# Frequency barrier of real-matrix AC iteration and its removal by SOR

## Premises and conventions

The discretised device equations, linearised about a steady state, are $C\dot x+Jx=b(t)$. The Jacobian $J$ is real and nonsingular. The storage matrix $C$ is real and may be singular, because the rows of Poisson's equation contain no time derivative. With the time dependence $e^{j\omega t}$, where $j^2=-1$ and $\omega=2\pi f>0$, the complex amplitudes obey

$$(J+j\omega C)\,x=b. \tag{1}$$

Write $x=x_R+jx_I$ and $b=b_R+jb_I$. One sweep of block successive over-relaxation (SOR), with a constant real factor $r\neq0$, consists of two real solves with $J$:

$$\begin{aligned}x_R^{k+1}&=(1-r)\,x_R^k+rJ^{-1}\left(b_R+\omega Cx_I^k\right),\\ x_I^{k+1}&=(1-r)\,x_I^k+rJ^{-1}\left(b_I-\omega Cx_R^{k+1}\right).\end{aligned}\tag{2}$$

The case $r=1$ is called plain alternation. The solves are taken to be free of rounding error.

"Convergent" means convergent from every starting vector. This holds if and only if the matrix that propagates the error has a spectral radius $\rho<1$. For a required error reduction $E<1$, the rate $\gamma$ and the asymptotic sweep count $N$ are defined by $\rho^N=E$:

$$\gamma=-\ln\rho,\qquad \Lambda=\ln(1/E),\qquad N=\Lambda/\gamma .$$

## Question 1. Which dimensionless groups govern the iteration?

A fixed point of (2) satisfies the real and imaginary parts of (1). Subtracting it from (2) removes $b$, so the device enters the error equations through $\omega M$, with $M=J^{-1}C$.

An eigenvector of $M$ with eigenvalue $\tau\neq0$ gives a free solution proportional to $e^{-t/\tau}$. The eigenvalues $\tau_i$ are therefore times, even when the entries of $M$ carry mixed units. The groups are $r$, $E$ and

$$z_i=\omega\tau_i,\qquad \beta=\max_i|z_i|=\omega\tau_{\max}, \tag{3}$$

where $\tau_{\max}$, taken to be positive, is the spectral radius of $M$.

Scale the equations with a nonsingular matrix $P$ and the unknowns with a nonsingular matrix $U$. Then $M$ becomes $(PJU)^{-1}PCU=U^{-1}MU$, which has the same eigenvalues. No such scaling changes $\beta$.

In one mode the errors obey $e_R'=(1-r)e_R+rz\,e_I$ and $e_I'=(1-r)e_I-rz\,e_R'$. Inserting the first relation in the second gives the error matrix

$$T(z)=\begin{pmatrix}1-r&rz\\-rz(1-r)&1-r-r^2z^2\end{pmatrix}. \tag{4}$$

Its trace is $2(1-r)-r^2z^2$ and its determinant is $(1-r)^2$. Its eigenvalues $\lambda$ are the roots of

$$p(\lambda)=(\lambda+r-1)^2+\lambda r^2z^2=0. \tag{5}$$

A Schur transformation of $M$ makes the full error matrix block triangular, with the diagonal blocks $T(z_i)$. Equation (5) thus gives the whole spectrum, whether or not $M$ is diagonalisable.

## Question 2. Where does plain alternation fail?

For $r=1$ the roots of (5) are $0$ and $-z^2$. For real or complex $\tau_i$ it follows that

$$\rho_1=\beta^2,\qquad \gamma_1=2\ln(1/\beta),\qquad f_b=\frac{1}{2\pi\tau_{\max}}. \tag{6}$$

**Plain alternation converges if and only if $\beta<1$, that is, below the barrier frequency $f_b$.**

Just below the barrier put $\beta=1-\Delta$. Then $\gamma_1=2\Delta+\Delta^2+O(\Delta^3)$, and the count diverges as

$$N_1=\frac{\Lambda}{2\Delta}\left[1-\frac{\Delta}{2}+O(\Delta^2)\right].$$

To find the cause, take the scalar problem $(1+jz)x=1$ with real $z$ and start from zero. After $k$ sweeps,

$$x_R^k=\sum_{m=0}^{k-1}(-z^2)^m=\frac{1-(-z^2)^k}{1+z^2}.$$

The iteration sums the Taylor series of $1/(1+z^2)$, whose radius of convergence is set by the poles at $z=\pm j$. The response itself is finite at every real frequency, so the barrier is a property of the iteration.

## Question 3. Which factors converge, and which is best?

All $\tau_i$ are taken to be real in Questions 3 to 6.

**Window.** A real monic quadratic has both roots inside the unit circle if and only if its constant term has modulus below 1, $p(1)>0$ and $p(-1)>0$. The first condition gives $0<r<2$. The second holds because $p(1)=r^2(1+z^2)$. The third reads $(2-r)^2>r^2z^2$ and is strictest at $|z|=\beta$. Hence SOR converges if and only if

$$0<r<r_{\max}=\frac{2}{1+\beta}. \tag{7}$$

This interval is non-empty at every finite frequency. It contains $r=1$ when $\beta<1$, in agreement with (6).

**Optimum.** The discriminant of (5) is $r^2z^2\,[r^2z^2-4(1-r)]$. If $r^2z^2\le4(1-r)$, the roots are complex conjugate or equal, and both have modulus $1-r$.

Otherwise put $\lambda=-s^2$, which turns (5) into $s^2-r|z|s+1-r=0$. The larger root grows with $|z|$, so the mode with $|z|=\beta$ decides:

$$\rho=\frac14\left[r\beta+\sqrt{r^2\beta^2-4(1-r)}\right]^2 . \tag{8}$$

The branch $1-r$ falls with $r$ and the branch (8) rises with $r$. The minimum lies where they meet, at $r^2\beta^2=4(1-r)$. With $S=\sqrt{1+\beta^2}$ the result is

$$\boxed{r_*=\frac{2}{1+S},\qquad \rho_*=1-r_*=\left(\frac{\beta}{1+S}\right)^2,\qquad \gamma_*=2\operatorname{arsinh}\frac1\beta .} \tag{9}$$

**Since $\beta<1+S$, SOR with the factor $r_*$ converges at every frequency.** The best factor is below 1, so it is an under-relaxation.

At the optimum $r_*\beta=2\sqrt{\rho_*}$, and the trace of (4) is $2\rho_*(1-2z^2/\beta^2)$. The eigenvalues are therefore

$$\lambda=\rho_*e^{\pm2j\varphi},\qquad \sin\varphi=z/\beta . \tag{10}$$

Every real mode, fast or slow, has $|\lambda|=\rho_*$.

## Question 4. What are the limits in β, and where do they cross over?

**Small β.** With $S=1+\beta^2/2-\beta^4/8+\dots$, equation (9) gives

$$\rho_*=\frac{\beta^2}{4}-\frac{\beta^4}{8}+O(\beta^6),\qquad \gamma_*=2\ln\frac2\beta+\frac{\beta^2}{2}+O(\beta^4).$$

The factor $r_*$ tends to 1, yet the spectral radius tends to a quarter of $\rho_1$. The count $N_*=\Lambda/\gamma_*$ depends logarithmically on frequency.

**Large β.** Put $u=1/\beta$. Then $r_*=2u(\sqrt{1+u^2}-u)$ and $\operatorname{arsinh}u=u-u^3/6+\dots$, so that

$$r_*=\frac2\beta-\frac{2}{\beta^2}+O(\beta^{-3}),\qquad N_*=\frac{\Lambda\beta}{2}\left[1+\frac{1}{6\beta^2}+O(\beta^{-4})\right].$$

The barrier is replaced by a sweep count that grows linearly with frequency.

**Crossover between the two laws.** The inequalities $1+S>2$ and $\operatorname{arsinh}u<u$ give $2\ln(2/\beta)<\gamma_*<2/\beta$, so the two leading forms do not intersect. Define the crossover $\beta_\times$ as the point where they err by equal amounts:

$$2\operatorname{arsinh}\frac{1}{\beta_\times}=\ln\frac{2}{\beta_\times}+\frac{1}{\beta_\times}.$$

The root is $\beta_\times=$ 0.891, where each form is off by 16 %.

**Crossover between the two iterations.** For $\beta<1$,

$$\frac{N_1}{N_*}=1+\frac{\ln(1+S)}{\ln(1/\beta)} .$$

This ratio rises from 1 at $\beta\to0$ to infinity at the barrier. It equals 2 when $\beta(1+S)=1$, that is, when $\beta^4+2\beta-1=0$. SOR therefore at least halves the count from $\beta_h=$ 0.475 upward.

**Fixed budget.** If $N$ may not exceed $N_b$, inverting (6) and (9) gives the largest accessible values

$$\beta_{1}=e^{-\Lambda/2N_b},\qquad \beta_{*}=\frac{1}{\sinh(\Lambda/2N_b)} .$$

For a large budget $\beta_1$ saturates at 1, whereas $\beta_*$ grows as $2N_b/\Lambda$.

Plain alternation and optimal SOR are compared in the figure by the largest $\beta$ that each reaches within $N_b$ sweeps, at the fixed tolerance $E=$ 10⁻⁶. For small budgets SOR gains only a factor of about 2 in frequency. For larger ones plain alternation levels off below the barrier $\beta=1$, while SOR passes through it and approaches the linear law.

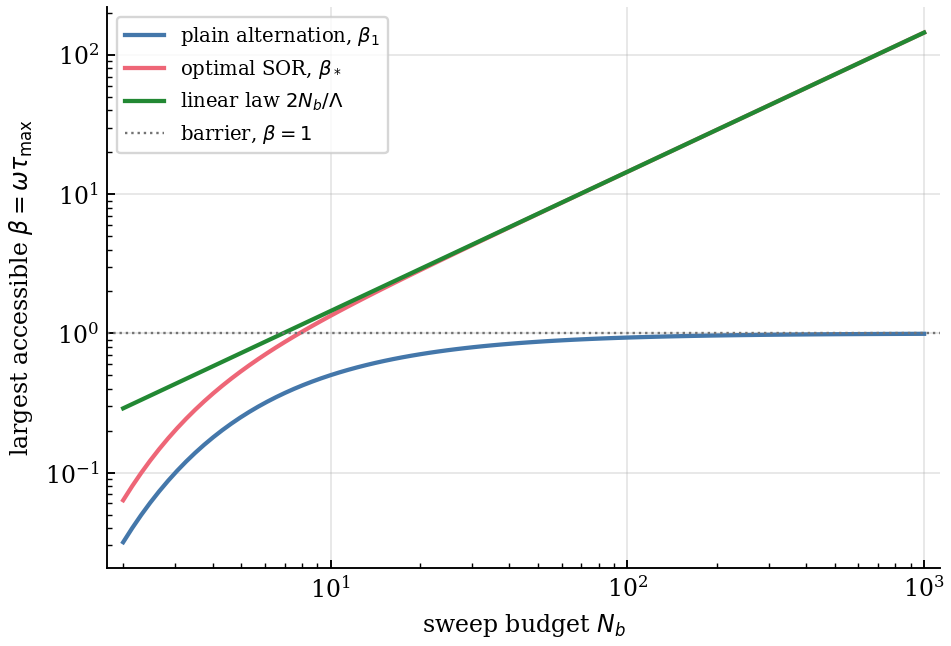

## Question 5. How does the work scale with the tolerance?

At $z=\beta$ the two eigenvalues (10) coincide at $-\rho_*$, and (4) becomes

$$T=-\rho_*(I-K),\qquad K=2\begin{pmatrix}1&\rho_*^{-1/2}\\-\rho_*^{1/2}&-1\end{pmatrix},\qquad K^2=0,$$

with $I$ the identity. Hence $T^k=(-\rho_*)^k(I-kK)$.

Measure the error of this mode by the Euclidean norm of $(e_R,e_I)$. The matrix $K$ has rank one and the norm $2(\rho_*^{1/2}+\rho_*^{-1/2})=2a$, where $a=2S/\beta$. In a suitable orthonormal basis $I-kK$ is triangular, with unit diagonal and the off-diagonal entry $2ak$. Its larger singular value is $ak+\sqrt{1+a^2k^2}$, so the worst-case amplification is

$$\Gamma_k=\|T^k\|=\exp\left[-k\gamma_*+\operatorname{arsinh}(ak)\right]. \tag{11}$$

**Few sweeps.** For large $\beta$, $a\to2$ and $\gamma_*\to2/\beta$. At fixed $\xi=2k/\beta$ this gives $\Gamma_k\simeq2\beta\,\xi e^{-\xi}$. The error can thus grow by about $2\beta/e$ before it falls, with the turning point near $k=\beta/2$.

**Small tolerance.** The condition $\Gamma_k=E$ reads $k\gamma_*=\Lambda+\operatorname{arsinh}(ak)$. Inserting $k\approx N_*$ on the right gives, at fixed $\beta$,

$$k=N_*+\frac{\ln(2aN_*)}{\gamma_*}+O\!\left(\frac{\ln\Lambda}{\Lambda}\right).$$

The relative correction to the asymptotic count is $\ln(2aN_*)/\Lambda$, which vanishes as $E\to0$.

## Question 6. How accurately must β be known?

Let the factor be computed from an estimate $\beta_e$, so that $r=2/(1+S_e)$ with $S_e=\sqrt{1+\beta_e^2}$.

**Overestimate.** For $\beta_e\ge\beta$ one has $r\le r_*$ and $\rho=1-r$. The rate is $2\operatorname{arsinh}(1/\beta_e)$. At large $\beta$ the count rises by the factor $\beta_e/\beta$, and convergence is kept.

**Underestimate.** For $\beta_e<\beta$ the branch (8) applies. With $4(1-r)=r^2\beta_e^2$ it becomes

$$\rho=\left[\frac{\beta+\sqrt{\beta^2-\beta_e^2}}{1+S_e}\right]^2 . \tag{12}$$

Putting $\beta_e=(1-\eta)\beta$ gives $\rho/\rho_*=1+2\sqrt{2\eta}+O(\eta)$. The penalty starts with infinite slope.

By (7), convergence requires $S_e>\beta$. For $\beta<1$ every estimate meets this condition. For $\beta>1$ the relative underestimate must stay below

$$\eta_c=1-\sqrt{1-\beta^{-2}}=\frac{1}{2\beta^2}+\frac{1}{8\beta^4}+O(\beta^{-6}).$$

The margin shrinks as the inverse square of the frequency. Any upper bound on $\tau_{\max}$ gives a convergent factor.

## Question 7. What remains if the time constants are complex?

The determinant $(1-r)^2$ still demands $0<r<2$. A root lies on the unit circle when $\lambda=e^{2j\psi}$ with real $\psi$. Dividing (5) by $\lambda$ and taking the square root gives

$$\pm jrz=r\cos\psi+j(2-r)\sin\psi ,$$

which describes an ellipse in the $z$ plane. At $z=0$ both roots equal $1-r$ and lie inside the circle. At large $|z|$ the trace is large, so one root lies outside. By continuity, SOR converges if and only if every mode satisfies

$$\left(\frac{r\operatorname{Re}z}{2-r}\right)^2+(\operatorname{Im}z)^2<1 . \tag{13}$$

Lowering $r$ stretches the real semi-axis without bound and leaves the imaginary semi-axis at 1. **A convergent factor exists if and only if $\omega\max_i|\operatorname{Im}\tau_i|<1$.**

Equation (10) also holds for complex $z$. A weak complex mode, with $|z|\ll\beta$, therefore has at $r=r_*$ the radius

$$\rho=\rho_*e^{2|\operatorname{Im}\varphi|}=\rho_*\left[1+\frac{2|\operatorname{Im}z|}{\beta}+O\!\left(\frac{|z|^2}{\beta^2}\right)\right]. \tag{14}$$

As a mixed-mode example, take a series loop with resistance $R_0$, inductance $L_0$ and capacitance $C_0$. Its time constants obey $\tau^2-R_0C_0\tau+L_0C_0=0$. With $\omega_0=(L_0C_0)^{-1/2}$ and $Q=1/(\omega_0R_0C_0)$,

$$\omega_0\tau=\frac{1}{2Q}\pm j\sqrt{1-\frac{1}{4Q^2}} .$$

For $Q\le1/2$ the roots are real and SOR has no barrier. For $Q>1/2$ a barrier returns at $\omega_0/\sqrt{1-1/(4Q^2)}$. It behaves as $\omega_0/(2\sqrt{Q-1/2})$ near critical damping and as $\omega_0[1+1/(8Q^2)]$ at large $Q$.

## Question 8. What sets the longest time constant?

**Traps.** Model a transistor by two nodes. The channel potential $v$ is tied to the gate voltage $v_g$ by a capacitance $C_g$ and to the grounded source by a conductance $G$. The traps have a quasi-Fermi potential $v_t$ and a capacitance $C_t$, and they exchange charge with the channel through a conductance $G_t$:

$$C_g(\dot v-\dot v_g)+Gv+G_t(v-v_t)=0,\qquad C_t\dot v_t+G_t(v_t-v)=0 .$$

Define the channel time $\tau_c=C_g/G$ and the trap time at fixed channel potential, $\tau_t=C_t/G_t$. The new groups are $\delta=\tau_c/\tau_t$ and $\kappa=C_t/C_g$. For $x=(v,v_t)$,

$$J=\begin{pmatrix}G+G_t&-G_t\\-G_t&G_t\end{pmatrix},\quad C=\begin{pmatrix}C_g&0\\0&C_t\end{pmatrix},\quad M=\tau_t\begin{pmatrix}\delta&\kappa\delta\\ \delta&1+\kappa\delta\end{pmatrix}.$$

Here $J$ is symmetric and positive definite, so $M$ is similar to the symmetric matrix $J^{-1/2}CJ^{-1/2}$. Its eigenvalues are real, as (9) requires. With $y=\tau/\tau_t$ they obey

$$(y-1)(y-\delta)=\kappa\delta\,y . \tag{15}$$

At $y=1$ the left side is smaller than the right side, so the larger root $y_+$ exceeds 1. Thus $\tau_{\max}>\tau_t$ for every $\kappa>0$. Inserting power series in (15) gives four limits.

| Regime | $y_+=\tau_{\max}/\tau_t$ |
|---|---|
| Slow traps, $\delta\to0$ | $1+\kappa\delta+\kappa\delta^2+O(\delta^3)$ |
| Fast traps, $\delta\to\infty$ | $(1+\kappa)\delta+\kappa/(1+\kappa)+O(1/\delta)$ |
| Few traps, $\kappa\to0$ with $\delta<1$ | $1+\kappa\delta/(1-\delta)+O(\kappa^2)$ |
| Many traps, $\kappa\to\infty$ | $\kappa\delta+1+\delta+O(1/\kappa)$ |

The leading terms for slow and fast traps cross at $\tau_t=(1+\kappa)\tau_c$.

The limit of few traps is singular. As $\kappa\to0$ with $\delta<1$, the barrier tends to $1/(2\pi\tau_t)$, whereas deleting the trap unknown gives $1/(2\pi\tau_c)$. An arbitrarily small density of slow traps therefore lowers the barrier by the factor $\delta$.

**Mesh.** Consider diffusion with coefficient $D$ on a segment of length $\ell$, with fixed end values and uniform spacing $h$. Three-point differences give $C=I$ and $J=(D/h^2)\operatorname{tridiag}(-1,2,-1)$. The eigenvectors are sampled sines, and for $m=1,\dots,\ell/h-1$

$$\tau_m=\frac{h^2}{4D\sin^2(m\pi h/2\ell)},\qquad \tau_{\max}=\frac{\ell^2}{\pi^2D}\left[1+\frac{\pi^2h^2}{12\ell^2}+O\!\left(\frac{h^4}{\ell^4}\right)\right].$$

On the coarsest mesh, $h=\ell/2$, the bracket equals $\pi^2/8$, and it falls to 1 under refinement. Refinement adds short time constants, while $f_b$ and $N_*$ tend to finite limits.

## Question 9. Evaluate the results for a GaN HEMT with slow traps

The trap time is $\tau_t=$ 10 µs, the frequency is 100 kHz and the tolerance is $E=$ 10⁻⁶.

Use the two-node model with $C_g=\epsilon_r\epsilon_0WL_g/d$ and $G=W/(R_\square L_g)$, where $W$ is the gate width. The assumed parameters are a gate length $L_g=$ 1 µm, a gate-to-channel distance $d=$ 20 nm, a sheet resistance $R_\square=$ 400 Ω and $\kappa=$ 0.5. The layer under the gate is assigned the static dielectric constant of GaN parallel to the c axis, $\epsilon_r=$ 10.4 (compiled value, Ioffe Institute). All results below are those of this model.

**Time scales.** The width cancels in $\tau_c=\epsilon_r\epsilon_0R_\square L_g^2/d$, which is 1.84 ps. Then $\delta=$ 1.84 × 10⁻⁷, and the traps are in the slow regime. The longest time constant exceeds $\tau_t$ by the fraction $\kappa\delta\approx$ 9.2 × 10⁻⁸.

**Plain alternation.** The barrier lies at $f_b=$ 15.9 kHz, against 86.4 GHz with the trap unknown deleted. At the working frequency $\beta=$ 6.28, so the iteration diverges: the error of the slow mode grows by the factor 39.5 per sweep. Convergence at this frequency would require $\tau_{\max}<$ 1.59 µs.

**SOR.** Equation (9) gives $r_*=$ 0.2717, just below the limit $r_{\max}=$ 0.2746. The spectral radius is $\rho_*=$ 0.728 and the count is $N_*=$ 43.58. The leading large-$\beta$ term gives 43.40, and its first correction brings this to 43.59.

**Dependence on frequency.**

| $f$ (kHz) | $\beta$ | $N_1$ | $r_*$ | $\rho_*$ | $N_*$ |
|---|---|---|---|---|---|
| 1 | 0.0628 | 2.50 | 0.999 | 9.85 × 10⁻⁴ | 2.00 |
| 10 | 0.628 | 14.9 | 0.917 | 0.0830 | 5.55 |
| 100 | 6.28 | diverges | 0.272 | 0.728 | 43.6 |
| 1000 | 62.8 | diverges | 0.0313 | 0.969 | 434 |
| 10000 | 628 | diverges | 0.00318 | 0.997 | 4340 |

SOR halves the count at 7.55 kHz. The crossover from the logarithmic to the linear law lies at 14.2 kHz. With a budget of $N_b=$ 200 sweeps, plain alternation reaches 15.4 kHz and SOR reaches 461 kHz.

**Transient.** At the working frequency the amplification (11) peaks after three sweeps at 4.73, compared with the estimate $2\beta/e=$ 4.62. The worst-case error of the slow mode meets the tolerance after 61 sweeps. The logarithmically corrected count of Question 5 is 59.9.

**Sensitivity.** The tolerated underestimate of $\tau_{\max}$ is $\eta_c=$ 1.27 %.

| Estimate of $\tau_{\max}$ | $\rho$ | $N$ |
|---|---|---|
| 10 % too high | 0.749 | 47.9 |
| correct | 0.728 | 43.6 |
| 1 % too low | 0.965 | 382 |
| 5 % too low | 1.37 | diverges |

**A resonant loop in the same system.** Add an uncoupled series loop with an assumed resonance frequency of 2 MHz and an assumed $Q=$ 2. At the working frequency its modes have $|z|=$ 0.0500, so $\beta$ and $r_*$ are unchanged. They satisfy (13), and by (14) they raise the spectral radius from 0.728 to 0.740. Above 2.07 MHz they have $|\operatorname{Im}z|>1$, and no constant real factor makes (2) converge.